Roll up a sheet of carbon atoms and you have a nanotube. An electron wave running around the tube must close on itself, so only whole numbers $\mu$ of waves fit; each gives one "line" of allowed states. Along the tube the wave number $k$ is free, so every line carries a band of energies. Panel (a) shows the energy at $k=0$, where each of the four bands marked has its lowest value. The point K is where the flat sheet has energy zero.

The solid curve comes from a model in which electrons hop only between neighbouring atoms; the dashed "cone" replaces it by straight lines through K. Panel (b) counts the states at each energy, with the cone drawn to the left and the full band to the right.

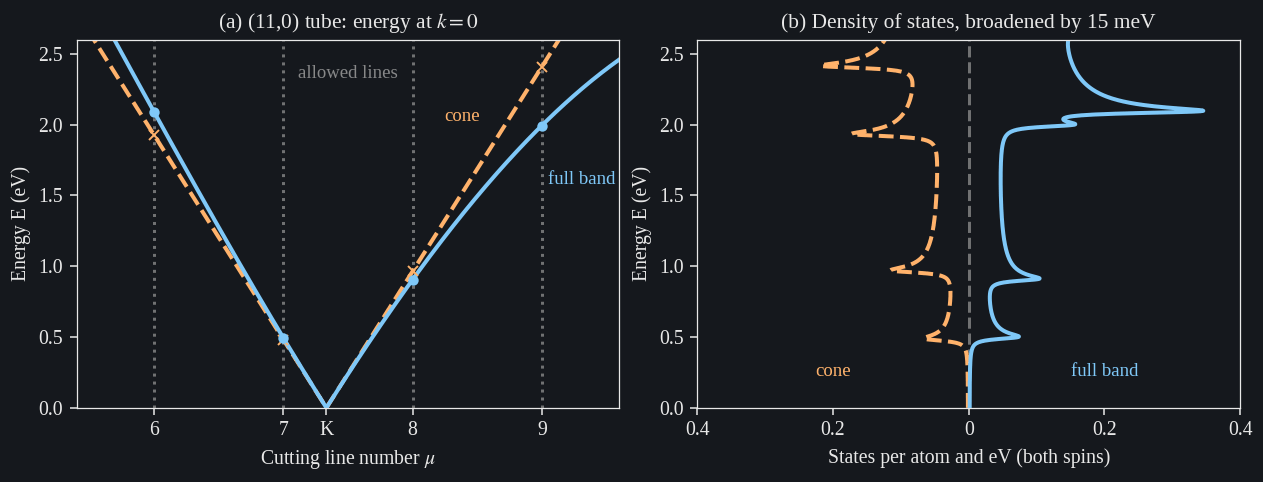

## Exercise

Every band has a mirror image at negative energy, and the mirror bands are filled.

**(a) The lines.** Measure how far K lies from each of the four dotted lines, in units of the line spacing. Does the tube have an energy gap? If so, how large is it in the full band?

**(b) The cone.** Read the energy of the cross on line 9 and find the cone's slope in eV per line spacing. Predict the other three crosses and check them. In what whole-number ratio do the four energies stand?

**(c) The curve.** On lines 6 and 9, estimate how far the full band moves each energy away from its cross, and in which direction. What do these shifts do to the spacing between the two levels?

**(d) The peaks.** A peak in panel (b) marks the energy at which a band begins. Label all eight peaks with their line numbers.

**(e) The heights.** Each of the four lines has one partner of equal energy, so each peak stands for the same number of bands. All peaks are broadened equally. Compare the two upper peaks of the full band: which line has the flatter band along the tube, near its lowest energy?

## Solution

**(a)** K sits one third of the way from line 7 to line 8. The distances are therefore

| Line | 7 | 8 | 6 | 9 |
|---|---|---|---|---|
| Distance from K | 1/3 | 2/3 | 4/3 | 5/3 |

No allowed line passes through K, so no band reaches zero energy: there is a gap. The lowest dot, on line 7, lies at about 0.5 eV, and its mirror image at about −0.5 eV. The gap is about 1.0 eV, and the tube is a semiconductor.

This is the gap of the hopping model. The light absorption measured on a real tube is also shifted by the forces between electrons, and by the attraction between an excited electron and the hole it leaves.

**(b)** The cross on line 9 is at about 2.4 eV, at distance 5/3. The slope is

$$\frac{2.4\ \text{eV}}{5/3}\approx 1.44\ \text{eV per spacing}.$$

Multiplying by the other distances gives 0.48 eV for line 7, 0.96 eV for line 8 and 1.92 eV for line 6, and the crosses are there. The ratio is $1:2:4:5$. The 3 is missing because no line lies exactly one full spacing from K. In the cone, the whole pattern follows from where K falls between two lines.

**(c)** On line 6 the dot is above the cross, by a little under 0.2 eV. On line 9 it is below the cross, by about 0.4 eV. The solid curve is steeper than the cone on the left of K and bends below it on the right.

In the cone, line 9 lies about 0.5 eV above line 6. The two shifts work together against this spacing, and their sum, nearly 0.6 eV, is larger than it. The levels change places: in the full band, line 9 begins about 0.1 eV *below* line 6.

**(d)** Match the peak energies with the crosses on the left side and with the dots on the right side. From bottom to top:

- cone: 7, 8, 6, 9
- full band: 7, 8, 9, 6

The third peak lies near 2 eV in both models, yet it belongs to different lines. Agreement in energy alone doesn't show that two peaks have the same origin.

**(e)** States are evenly spaced in $k$. Where a band is flat, many of them fall into a small energy interval, so the peak is tall.

The upper peak, from line 6, reaches about 0.35. Part of that is the tail of the peak below it. Subtract the full value in the dip between them, about 0.14, and some 0.2 remains. The lower peak, from line 9, rises by only about 0.1 above the level beneath it. Line 6 therefore has the flatter band.

The model's formula shows why. With hopping energy $t$ and bond length $b$,

$$E=t\sqrt{1+4c\cos\!\left(\tfrac{3}{2}kb\right)+4c^2},\qquad c=\cos\frac{\pi\mu}{11}.$$

The wave number $k$ enters only in the term multiplied by $c$. For line 9, $c\approx-0.84$; for line 6, only $-0.14$. At $\mu=5.5$, $c$ would vanish and the band would be perfectly flat. That value isn't allowed, but line 6 passes close enough to it to produce the tallest peak in the panel.

Time and hardware: a run of the calculation behind this needed 0.13 s (wall time) on one thread of Intel Xeon at 2.3 GHz. The host was shared with other jobs, which can slow a run.
